**Examiner:** We rotate H–S–S–H at fixed bond lengths and angles, keeping only the two sulfur 3p lone pairs. How does the method produce its levels?

**Student:** It solves a two-orbital secular equation with overlap $S=S_0\cos\phi$. Relative to the lone-pair energy $\alpha$, the levels lie at $-K|S|/(1+|S|)$ and $+K|S|/(1-|S|)$. The settings are $S_0$, the overlap of parallel orbitals, $K$, the coupling strength, and the electron count. Hartree–Fock supplied $K$.

**Examiner:** Recover both constants from the left edge of panel (a).

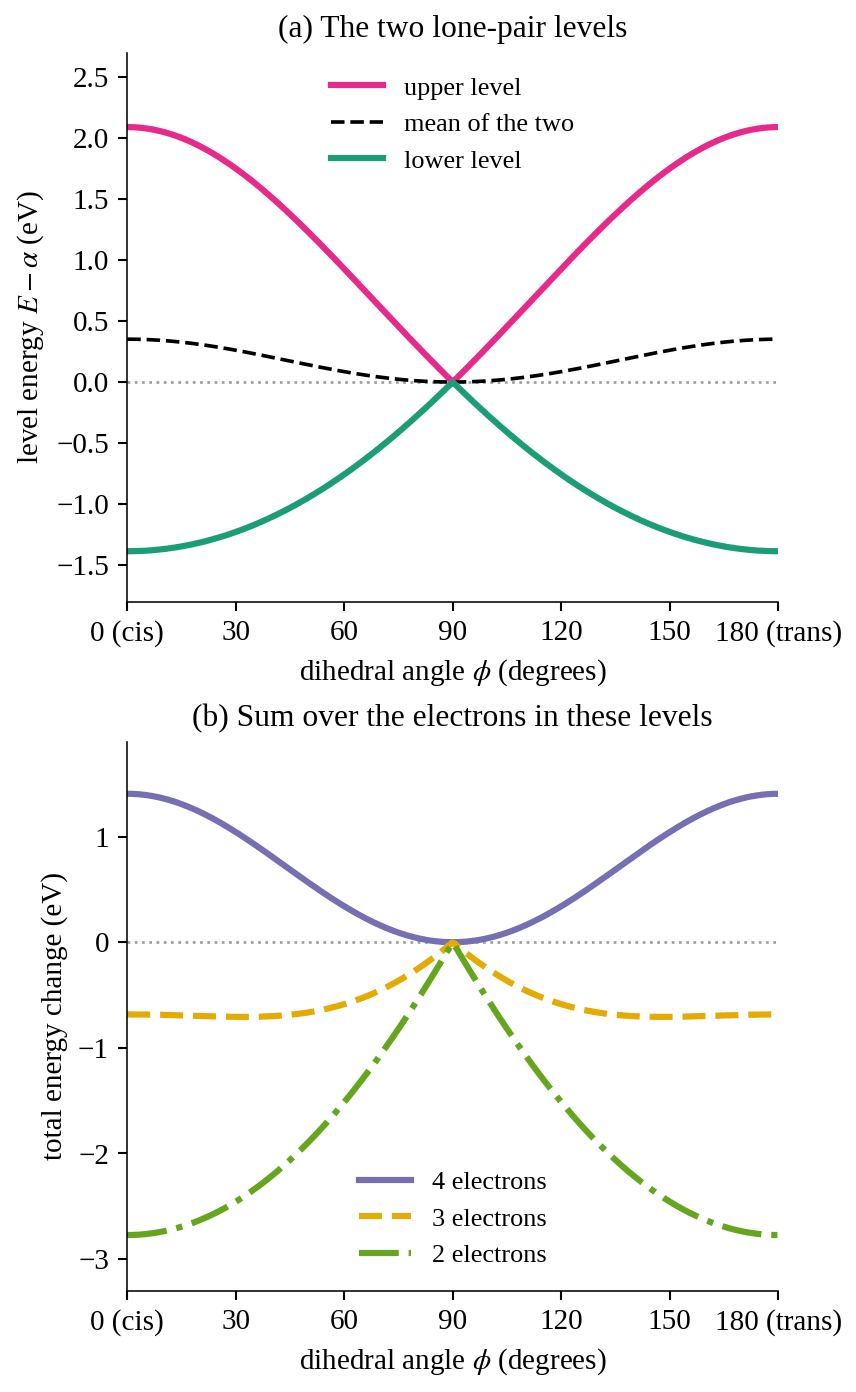

**Student:** The magenta and teal distances from the dotted line stand as three to two. That ratio is $(1+S_0)/(1-S_0)$, so $S_0\approx0.2$. Then $K$ is six times the teal depth, a little over 8 eV.

**Examiner:** Is the four-electron rise in panel (b) the molecule's barrier?

**Student:** No. Full Hartree–Fock gives only 0.40 eV through cis. The in-plane orbitals, omitted here, offset part of the repulsion.

**Examiner:** Remove one electron from the model. Where is its minimum?

**Student:** At the planar forms. Two electrons gain, one loses, and the splitting is largest there.

**Examiner:** Follow the yellow dashed curve inward from cis.

**Student:** It sinks slightly before it climbs. So the minimum is twisted. The sum is

$$-K\,\frac{|S|(1-3|S|)}{1-S^2},$$

which is lowest at $|S|=3-2\sqrt2\approx0.17$. Beyond that overlap, the single upper electron loses more with each further step than the two lower ones gain. Planarity overshoots, and the best angle has $\cos\phi\approx0.17/0.20$, about 32° from cis.

**Examiner:** Which setting would make it planar?

**Student:** $S_0$, lowered below 0.17. Doubling $K$ would double every height in both panels and leave that angle where it is.